# Peak temperature of a periodic multifinger array

A multifinger transistor releases its heat in long parallel strips. This tutorial derives the temperature rise at the centre of a finger twice, first with Fourier modes and then with a sum over individual fingers, and applies it to a model of GaN on diamond with reduced pitch.

## The model and the result

The substrate is a plate of thickness $t$ and constant thermal conductivity $k$. The coordinate $x$ runs along the surface across the fingers, and $z$ points down from the heated face $z=0$ to the back face $z=t$. The following premises define the problem.

- The fingers are infinitely long, so the steady temperature depends on $x$ and $z$ alone.
- Infinitely many fingers of width $w$ are centred at $x=ms$, where $m$ is any integer and $s$ is the pitch, measured from centre to centre.
- Each finger sends the power $P'$ per unit length into the plate, with the uniform flux $P'/w$ over its width.
- The face between the fingers is adiabatic.
- The back face is isothermal. The rise $\Delta T$ is measured from its temperature, so $\Delta T=0$ at $z=t$.
- The lengths satisfy $w\ll s\ll t$.

In the plate the rise obeys Laplace's equation,

$$\frac{\partial^2\Delta T}{\partial x^2}+\frac{\partial^2\Delta T}{\partial z^2}=0 .$$

The result to be derived for the centre of a finger is

$$\boxed{\;\Delta T_{\rm peak}=\frac{P'}{k}\left[\frac{t}{s}+\frac1\pi\left(1+\ln\frac{s}{\pi w}\right)\right]\;}$$

The first term is the rise produced by the mean flux $P'/s$ crossing the thickness $t$. The second term comes from the concentration of the heat in strips.

## Derivation 1: Fourier modes

**Step 1. Expand the flux.** The flux into the face is even in $x$ and has period $s$. Its mean is $P'/s$, so

$$q(x)=\frac{P'}{s}+\sum_{n=1}^{\infty}q_n\cos\frac{2\pi n x}{s},$$

$$q_n=\frac2s\int_{-w/2}^{w/2}\frac{P'}{w}\cos\frac{2\pi n x}{s}\,dx=\frac{2P'}{\pi n w}\sin\frac{\pi n w}{s}.$$

**Step 2. Solve for each mode.** The mean flux produces the linear profile $P'(t-z)/(ks)$. For $n\ge1$, let $\kappa_n=2\pi n/s$. The function

$$\frac{q_n}{k\kappa_n}\,\frac{\sinh[\kappa_n(t-z)]}{\cosh(\kappa_n t)}\cos(\kappa_n x)$$

obeys Laplace's equation and vanishes at $z=t$. Its downward flux $-k\,\partial_z\Delta T$ at $z=0$ is $q_n\cos(\kappa_nx)$, as required.

**Step 3. Evaluate at the finger centre.** At $x=z=0$ every cosine is 1, and the ratio of hyperbolic functions becomes $\tanh(\kappa_nt)$. With the abbreviation $a=\pi w/s$, the sum of all modes is

$$\Delta T(0,0)=\frac{P'}{k}\left[\frac ts+\frac1\pi\sum_{n=1}^{\infty}\frac{\sin(na)}{n^2a}\tanh\frac{2\pi n t}{s}\right].$$

**Step 4. Use $s\ll t$.** For positive $y$, $0<1-\tanh y<2e^{-2y}$. Since $|\sin(na)/(na)|\le1$, replacing every hyperbolic tangent by 1 changes the sum by at most

$$2\sum_{n=1}^{\infty}\frac{e^{-4\pi nt/s}}{n}=-2\ln\left(1-e^{-4\pi t/s}\right),$$

which tends to zero as $s/t\to0$. What remains is $C(a)/a$, with

$$C(a)=\sum_{n=1}^{\infty}\frac{\sin(na)}{n^2}.$$

**Step 5. Sum the series.** The real part of the series for $-\ln(1-e^{iu})$ gives, for $0<u<2\pi$,

$$\sum_{n=1}^{\infty}\frac{\cos(nu)}{n}=-\ln\left(2\sin\frac u2\right).$$

Integration from 0 to $a$ turns the left side into $C(a)$:

$$C(a)=-\int_0^a\ln\left(2\sin\frac u2\right)du .$$

**Step 6. Use $w\ll s$.** For small $u$,

$$-\ln\left(2\sin\frac u2\right)=-\ln u+\frac{u^2}{24}+\dots$$

Integrating and dividing by $a$ gives

$$\frac{C(a)}{a}=1-\ln a+\frac{a^2}{72}+\dots$$

The leading part is $1-\ln(\pi w/s)=1+\ln[s/(\pi w)]$. Insertion into Step 3 gives the boxed result. The first correction in $w/s$ adds $(\pi w/s)^2/(72\pi)$ to the square bracket.

## Derivation 2: adding fingers one by one

This route starts from a single line source on the plate. It uses no Fourier expansion.

**Step 1. One line source.** Let a line at the origin of the face emit $P'$ per unit length into the plate. The solution that vanishes far away along $x$ is

$$\Delta T_1(x,z)=-\frac{P'}{\pi k}\ln\left|\tanh\frac{\pi(x+iz)}{4t}\right| .$$

Four checks establish it.

1. The logarithm of the modulus of an analytic function is harmonic where that function has neither a zero nor a pole. In the plate the source point is the one exception.
2. With real $\alpha$ and $\beta$,
$$|\tanh(\alpha+i\beta)|^2=\frac{\cosh2\alpha-\cos2\beta}{\cosh2\alpha+\cos2\beta}.$$
At the back face $\beta=\pi/4$, so $\cos2\beta=0$, the modulus is 1 and $\Delta T_1=0$.
3. The expression is even in $z$, so the face is adiabatic away from the source.
4. At a small distance $r$ from the source, $\Delta T_1$ varies as $-(P'/\pi k)\ln r$. The radial flux $P'/(\pi r)$ through a half circle of length $\pi r$ carries the power $P'$ per unit length.

On the face, the rise is therefore $(P'/\pi k)\,f(\pi|x|/4t)$ with

$$f(u)=-\ln\tanh u .$$

**Step 2. The finger's own heat.** A strip is a uniform set of line sources with $|x'|<w/2$. Because $w\ll t$, $\tanh u$ may be replaced by $u$ in its own contribution. The mean of $-\ln|x'|$ over the strip is $1-\ln(w/2)$. In units of $P'/(\pi k)$, the finger heats its own centre by

$$A_0=1+\ln\frac{8t}{\pi w}.$$

**Step 3. The neighbours.** Let $\eta=\pi s/(4t)$, which is small. The line at the centre of finger $m$ contributes $f(|m|\eta)$. Spreading this line over the width $w$ adds, to second order, $(\eta w/s)^2f''(|m|\eta)/24$, because the linear term averages to zero. Here

$$f''(u)=\frac{4\cosh2u}{\sinh^2 2u}$$

behaves as $1/u^2$ at small $u$ and decays exponentially at large $u$. The sum of these additions is thus of order $(w/s)^2$ and drops out for $w\ll s$. Both sides together contribute $2S$, with

$$S=\sum_{m=1}^{\infty}f(m\eta).$$

**Step 4. Sum over neighbours for small $\eta$.** The function $f$ has a logarithmic singularity at zero, so it is split as $f(u)=-\ln u+g(u)$. The function $g$ is smooth and $g(0)=0$. Choose a fixed $U=M\eta$ with integer $M$. The trapezoidal rule gives

$$\sum_{m=1}^{M}g(m\eta)=\frac1\eta\int_0^Ug\,du+\frac{g(U)}2+O(\eta).$$

Stirling's formula for $\ln M!$ gives

$$-\sum_{m=1}^{M}\ln(m\eta)=-\frac1\eta(U\ln U-U)-\frac12\ln\frac{2\pi U}{\eta}+O(\eta).$$

The first term on the right is $-(1/\eta)\int_0^U\ln u\,du$. For the more distant fingers, the trapezoidal rule gives

$$\sum_{m=M+1}^{\infty}f(m\eta)=\frac1\eta\int_U^\infty f\,du-\frac{f(U)}2+O(\eta).$$

In the total, $g(U)=f(U)+\ln U$ makes all terms with the arbitrary $U$ cancel:

$$S=\frac1\eta\int_0^\infty f\,du+\frac12\ln\frac{\eta}{2\pi}+O(\eta).$$

**Step 5. The integral.** The expansion

$$f(u)=2\sum_{j=1,3,5,\dots}\frac{e^{-2ju}}{j}$$

can be integrated term by term:

$$\int_0^\infty f\,du=\sum_{j=1,3,5,\dots}\frac1{j^2}=\frac{\pi^2}{8}.$$

With $\eta=\pi s/(4t)$, the neighbours contribute

$$2S=\frac{\pi^2}{4\eta}+\ln\frac{\eta}{2\pi}=\frac{\pi t}{s}+\ln\frac{s}{8t}.$$

**Step 6. Add the parts.** The thickness cancels from the logarithms:

$$A_0+2S=\frac{\pi t}{s}+1+\ln\frac{8t}{\pi w}+\ln\frac{s}{8t}=\frac{\pi t}{s}+1+\ln\frac{s}{\pi w}.$$

Multiplication by $P'/(\pi k)$ gives the boxed result again.

## Why the finger centre is the peak

Let $K(x)=\sum_m f(\pi|x-ms|/4t)$ be the surface profile of the full set of line sources, in units of $P'/(\pi k)$. Since $f''>0$, $K$ is convex between two neighbouring lines. It is also symmetric about their midpoint. Hence $K$ falls from each line to the midpoint.

For strips, the surface slope is

$$\frac{\partial\Delta T}{\partial x}=\frac{P'}{\pi k w}\left[K\left(x+\frac w2\right)-K\left(x-\frac w2\right)\right].$$

For $0<x<s/2$ and $w<s$, the point $x-w/2$ is closer to its nearest line than $x+w/2$ is. The slope is therefore negative, and the centre is the hottest place on the face. The maximum principle for Laplace's equation excludes a hotter point inside the plate.

## What each route assumes

Both routes use the premises listed at the start: steady conduction, constant $k$, uniform flux in each strip, an adiabatic face between strips and an isothermal back. They use the remaining conditions differently.

| Question | Fourier modes | Sum over fingers |
|---|---|---|
| Where does periodicity enter? | In the first step, through the Fourier series | In the neighbour sum, after one source is solved |
| Where is $s\ll t$ used? | To replace each hyperbolic tangent by 1 | To evaluate the neighbour sum at small $\eta$ |
| Where is $w\ll s$ used? | To expand $C(a)$ | To replace each neighbour by a line |
| Where is $w\ll t$ used? | It is implied by the two conditions above | To simplify the finger's own contribution |
| Which mathematical tools carry the proof? | Fourier series and a logarithmic series | An analytic function, the trapezoidal rule and Stirling's formula |

The first route gives the correction in $w/s$ and a bound on the effect of finite $t/s$. The second can be stopped after a finite number of neighbours, and so also describes a finite array.

## GaN on diamond with reduced pitch

Consider a layout with heated width $w=$ 1 µm, plate thickness $t=$ 200 µm and power $P'=$ 3 W/mm per finger. The pitch is reduced from 40 µm to 10 µm.

The diamond is represented by a model plate with an assumed conductivity of 1500 W/(m K). Heat is taken to enter its face in strips of width $w$. The calculated $\Delta T$ is the rise of that face. It does not include the temperature drop across the GaN film or its interface.

For comparison, the same strips are placed on a GaN plate of equal thickness. Its conductivity is 210 W/(m K), a compiled value for 300 K (Toher 2017), and is held constant.

| Quantity | Original pitch | Reduced pitch |
|---|---:|---:|
| Pitch (µm) | 40 | 10 |
| Mean-flux term $t/s$ | 5.00 | 20.0 |
| Strip term $(1/\pi)(1+\ln[s/(\pi w)])$ | 1.13 | 0.687 |
| Rise of diamond model (K) | 12.3 | 41.4 |
| Rise of GaN plate (K) | 87.5 | 296 |

At fixed $P'$, the smaller pitch raises the mean-flux term and lowers the strip term. The derivative of the square bracket with respect to $s$ is $-t/s^2+1/(\pi s)$. It is negative for $s<\pi t$, so closer fingers give a higher peak throughout the range $s\ll t$. In this model, the diamond face at the reduced pitch still has less than half the rise of the GaN plate at the original pitch.

**Fixed power per area.** A different design question holds the mean flux $\bar q=P'/s$ constant. Each finger then carries less power as the pitch shrinks. Substitution of $P'=\bar qs$ gives

$$\Delta T_{\rm peak}=\frac{\bar q}{k}\left[t+\frac s\pi\left(1+\ln\frac{s}{\pi w}\right)\right].$$

At fixed $w$, its derivative with respect to $s$ is $(\bar q/\pi k)\{2+\ln[s/(\pi w)]\}$, which is positive for $w\ll s$. Closer fingers now lower the peak. With the mean flux of the original layout, the rise of the diamond model falls from 12.3 K to 10.3 K when the pitch is reduced.

The two answers differ because the first comparison adds total power to a given area, while the second distributes the same total power over more fingers.

The substitution $P'=\bar qs$ replaces the falling curve by the rising one in the plot of $\Delta T_{\rm peak}$ against pitch for the diamond model, with $w=$ 1 µm and $t=$ 200 µm held fixed. One curve keeps $P'=$ 3 W/mm per finger, the other keeps the mean flux of the original layout, and they cross at the original pitch of 40 µm. Towards smaller pitch the rise climbs steeply at fixed power per finger but falls slightly at fixed power per area.

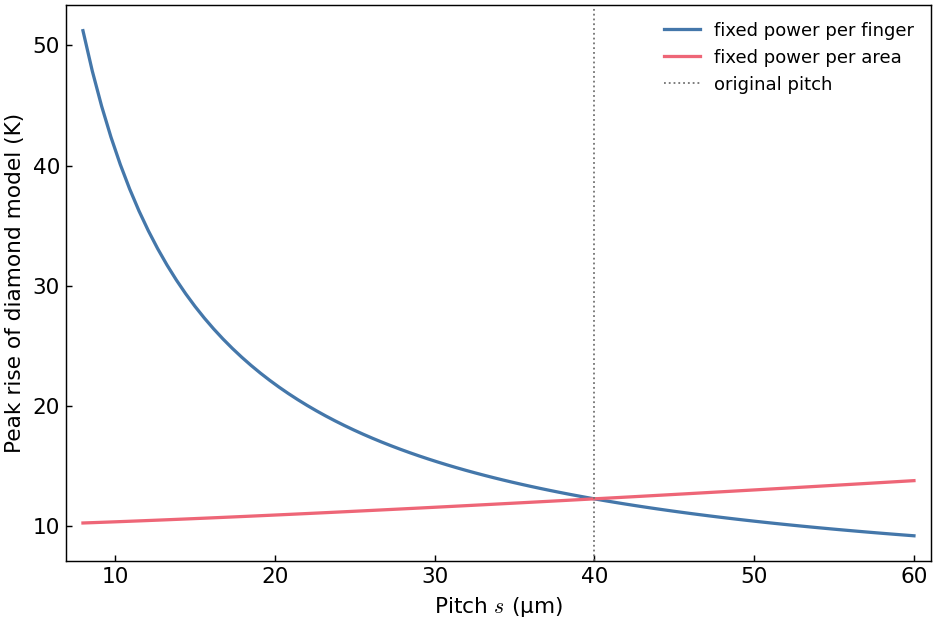

## Practice problems

**1. Pitch for equal rise.** At the same $P'$, which pitch on the diamond model gives the peak rise of the GaN plate at its original pitch?

*Solution.* Equate the two rises. The bracket for the diamond model must equal the GaN bracket multiplied by the ratio of the diamond and GaN conductivities, which gives 43.8. Solving

$$\frac ts+\frac1\pi\left(1+\ln\frac{s}{\pi w}\right)=\text{required bracket}$$

numerically on the branch $s<\pi t$ gives $s=$ 4.62 µm. The first correction in $w/s$ from Derivation 1 would add 0.0020 to the bracket, less than one thousandth of its value.

**2. A finite array.** The reduced-pitch array on the diamond model has ten neighbours on each side of its central finger. The plate extends indefinitely beyond them. What is the rise at the centre?

*Solution.* Stop the neighbour sum of Derivation 2 at $m=10$:

$$\Delta T=\frac{P'}{\pi k}\left[1+\ln\frac{8t}{\pi w}+2\sum_{m=1}^{10}f(m\eta)\right].$$

The result is 26.8 K, compared with 41.4 K for the infinite array. It is lower because every omitted $f(m\eta)$ is positive.

**3. Mean rise of a finger.** How far does the peak lie above the average over the heated width?

*Solution.* For $s\ll t$, the series in Derivation 1 gives a line-source profile $-\ln[2\sin(\pi d/s)]$ at distance $d$, apart from the mean-flux term. Within one strip $d\le w\ll s$, so this becomes $-\ln(2\pi d/s)$. Averaging over both source and observation positions gives the distance $d$ the weight $2(w-d)/w^2$, and

$$\int_0^w\frac{2(w-d)}{w^2}(-\ln d)\,dd=\frac32-\ln w .$$

The mean rise is consequently

$$\Delta T_{\rm mean}=\frac{P'}{k}\left[\frac ts+\frac1\pi\left(\frac32+\ln\frac{s}{2\pi w}\right)\right].$$

Subtraction from the peak gives

$$\Delta T_{\rm peak}-\Delta T_{\rm mean}=\frac{P'}{\pi k}\left(\ln2-\frac12\right).$$

For the diamond model this difference is 0.123 K at either pitch.